## Worked problem: how strain disorder broadens a WSe2 polariton line

### Statement

A WSe2 monolayer lies between two planar mirrors with an adjustable gap. Its strain varies from place to place, and the exciton energy varies with it. The gap is set so that the cavity photon and the mean exciton have equal energy at the in-plane wavevector $k_0$ = 0.001 nm⁻¹, where the lower polariton is probed.

The other data are assumed parameters of a model monolayer and cavity:

| Assumed quantity | Symbol | Value |
|---|---|---|
| Exciton energy change per unit strain (magnitude) | $D$ | 5 eV |
| Standard deviation of strain | $\sigma_u$ | 0.06 % |
| Correlation length of strain | $\xi$ | 100 nm |
| Cavity photon mass, in electron masses | $m_c/m_e$ | 5 × 10⁻⁶ |
| Polariton splitting at resonance | $\Omega=2g$ | 30 meV |
| Homogeneous exciton width | $\gamma_x$ | 1 meV |
| Cavity photon width | $\gamma_c$ | 0.2 meV |

Find:

1. the width that polaritons would have if each one stayed within a single strain patch;
2. the width caused by scattering of extended polaritons from the disorder;
3. the width caused by exciton states in the tail of the energy distribution;
4. the total linewidth and its limit for $\Omega\gg s$, where $s$ is the standard deviation of the exciton energy.

**Conventions and premises.** All widths are full widths at half maximum in energy. For exponential decay, the width is $\hbar$ times the population decay rate. One polarisation is treated, and the disorder conserves it. The exciton mass is taken as infinite, and the photon energy is parabolic in $k$. The disorder $V(\mathbf r)$ is Gaussian, with zero mean and

$$\langle V(\mathbf r)V(\mathbf r')\rangle=s^2e^{-|\mathbf r-\mathbf r'|^2/\xi^2},\qquad s=D\sigma_u .$$

### Solution

**Step 1: energy spread and static width.** The exciton energy has the standard deviation

$s=D\sigma_u$ = 5 eV × 0.06 % = 3 meV.

At resonance the lower polariton is half exciton and half photon, so $|X|^2=|C|^2=1/2$. If the exciton energy shifts by $V$ against a fixed photon energy, the lower polariton energy measured from the unshifted resonance is

$$E=\frac V2-\sqrt{\frac{V^2}{4}+g^2},\qquad \left.\frac{dE}{dV}\right|_{V=0}=\frac12=|X|^2 .$$

To first order in $V$, a polariton confined to one patch therefore shifts by $|X|^2V$. The Gaussian spread of these shifts has the full width

$$\Gamma_\text{stat}=2\sqrt{2\ln 2}\,|X|^2s,$$

which equals 3.53 meV.

**Step 2: scattering of extended polaritons.** Let the sample area be $A$ and define $V_{\mathbf q}=A^{-1}\int V(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}\,d^2r$. The correlation function gives

$$\langle|V_{\mathbf q}|^2\rangle=\frac{s^2A_c}{A}e^{-q^2\xi^2/4},\qquad A_c=\int e^{-r^2/\xi^2}d^2r=\pi\xi^2 .$$

Here $A_c$ = 3.14 × 10⁴ nm². Elastic scattering keeps $|\mathbf k|=k_0$, so $q\le 2k_0$. The exponential factor then lies between $e^{-k_0^2\xi^2}$ = 0.990 and 1, and it is set to 1.

The disorder acts on the exciton part of both the initial and the final state. The squared matrix element is thus $|X|^4s^2A_c/A$.

The density of final states follows from the slope of the lower branch. At resonance the slope is half that of the photon:

$$\frac{dE}{dk}=|C|^2\frac{\hbar^2k_0}{m_c}=\frac{\hbar^2k_0}{m_\text{LP}},\qquad m_\text{LP}=\frac{m_c}{|C|^2}=2m_c .$$

The number of states per unit area and energy is

$$\rho_\text{2D}=\frac{k_0}{2\pi\,(dE/dk)}=\frac{m_\text{LP}}{2\pi\hbar^2}.$$

The golden rule, which is of second order in $V$, gives the rate $(2\pi/\hbar)\,|X|^4s^2A_c\,\rho_\text{2D}$. Multiplication by $\hbar$ yields

$$\boxed{\Gamma_\text{dis}=\frac{|X|^4s^2A_c\,m_\text{LP}}{\hbar^2}}$$

The units are energy² × area × mass / (energy × time)², which reduce to energy.

With $m_\text{LP}$ = 1.00 × 10⁻⁵ $m_e$, the result is $\Gamma_\text{dis}$ = 0.00928 meV. This is less than one hundredth of $\Gamma_\text{stat}$.

The narrowing becomes explicit with the energy $E_m=\hbar^2/(m_\text{LP}A_c)$ = 243 meV:

$$\Gamma_\text{dis}=\frac{(|X|^2s)^2}{E_m}=|X|^2s\;\frac{|X|^2s}{E_m}.$$

The last factor is 0.00618. A light polariton has a large $E_m$, and its energy fluctuation $|X|^2s$ enters the width reduced by this factor. This is motional narrowing.

The probed state must also lie well inside the band, because $\rho_\text{2D}$ was evaluated at a single energy. With $T=\hbar^2k_0^2/(2m_c)$, its height above the bottom of the lower branch is

$$K=\frac T2+\sqrt{\frac{T^2}{4}+g^2}-g,$$

which equals 4.29 meV. This is more than five times the total width found in step 5.

**Step 3: excitons in the energy tail.** Without disorder, the probed polariton lies $g=\Omega/2$ below the mean exciton energy. Local excitons at the polariton energy can absorb its photon part.

Let the photon couple to $N$ local excitons with strength $g/\sqrt N$ each, and let their energies, measured from the mean, have the density

$$\rho(\varepsilon)=\frac{e^{-\varepsilon^2/(2s^2)}}{s\sqrt{2\pi}} .$$

Let $z_0$ be the polariton energy measured from the mean exciton energy. The golden rule gives the photon a width $2\pi N(g^2/N)\rho(z_0)=2\pi g^2\rho(z_0)$ at this energy.

The spread of exciton energies shifts $z_0$ away from $-g$. Expansion of the photon's level shift in $\varepsilon/z_0$, with $\langle\varepsilon\rangle=0$ and $\langle\varepsilon^2\rangle=s^2$, gives

$$z_0=g^2\left\langle\frac1{z_0-\varepsilon}\right\rangle\approx\frac{g^2}{z_0}\left(1+\frac{s^2}{z_0^2}\right),\qquad z_0^2\approx g^2+s^2 .$$

The exponent of $\rho$ thus becomes $-z_0^2/(2s^2)\approx-g^2/(2s^2)-1/2$, and to leading order in $s/\Omega$ the density is $\rho(z_0)=e^{-1/2}\rho(-g)$.

To convert this into a polariton width, write the resonance condition as $z=g^2/z+\delta$, where $z$ is measured from the mean exciton energy and $\delta$ is a small change of the photon energy. Near $z=-g$ the root moves by $\delta/(1+g^2/z^2)=\delta/2$. To leading order in $s/\Omega$, the polariton thus receives half of the photon width:

$$\Gamma_\text{tail}=\pi g^2\rho(z_0)=\sqrt{\frac{\pi}{2}}\,\frac{g^2}{s}\,e^{-g^2/(2s^2)-1/2} .$$

For $g$ = 15 meV this is 2.12 × 10⁻⁴ meV. As $s\to0$, the expression falls faster than every power of $s$. The $s^2$ term of step 2 therefore does not contain it, and the two widths may be added.

**Step 4: homogeneous widths.** With amplitudes proportional to $e^{-iEt/\hbar}$ and energies measured from resonance, the coupled exciton and photon have the matrix

$$\begin{pmatrix}-i\gamma_x/2&g\\ g&-i\gamma_c/2\end{pmatrix},\qquad
E_\pm=-\frac{i(\gamma_x+\gamma_c)}{4}\pm\sqrt{g^2-\frac{(\gamma_x-\gamma_c)^2}{16}} .$$

The data satisfy $g>|\gamma_x-\gamma_c|/4$, so the square root is real. The full width is $-2\,\mathrm{Im}\,E_\pm$:

$$\Gamma_\text{hom}=\frac{\gamma_x+\gamma_c}{2},$$

which equals 0.600 meV.

**Step 5: total width and limit.** The channels are taken as independent, so their decay rates add:

$$\Gamma=\frac{\gamma_x+\gamma_c}{2}+\Gamma_\text{dis}+\Gamma_\text{tail}.$$

| Contribution | Width (meV) |
|---|---|
| Homogeneous, $\Gamma_\text{hom}$ | 0.600 |
| Disorder scattering, $\Gamma_\text{dis}$ | 0.00928 |
| Exciton tail, $\Gamma_\text{tail}$ | 2.12 × 10⁻⁴ |
| **Total, $\Gamma$** | **0.6095** |

The two disorder terms together amount to 1.58 % of the homogeneous width.

Now let $\Omega/s$ grow at fixed $s$, $A_c$ and $m_c$, with resonance kept at $k_0$. The tail term vanishes, while $|X|^2=1/2$ and $m_\text{LP}=2m_c$ stay the same. Hence

$$\Gamma\;\to\;\frac{\gamma_x+\gamma_c}{2}+\frac{s^2A_cm_c}{2\hbar^2}.$$

A large splitting removes the absorption by tail excitons, but it leaves the scattering term in place. The line approaches the mean of the homogeneous widths when, in addition, $s^2A_cm_c/\hbar^2\ll\gamma_x+\gamma_c$. In this model the left side is 0.0186 meV and the right side is 1.20 meV.

The tail width drops steeply with increasing splitting and crosses the constant scattering width at $\Omega$ = 24.5 meV. The plot shows the total width and its three contributions against $\Omega$, with $s$ = 3 meV, $\xi$ = 100 nm, $m_c/m_e$ = 5 × 10⁻⁶, $\gamma_x$ = 1 meV and $\gamma_c$ = 0.2 meV held fixed and resonance kept at $k_0$. As the tail term disappears, the total settles just above the homogeneous width.

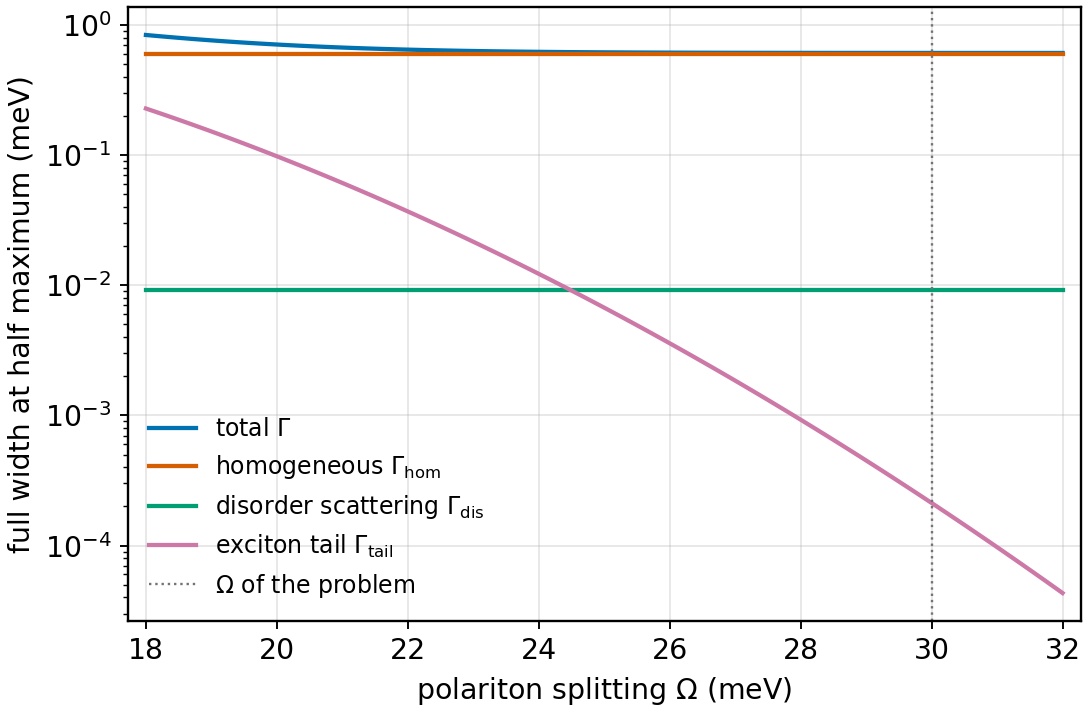

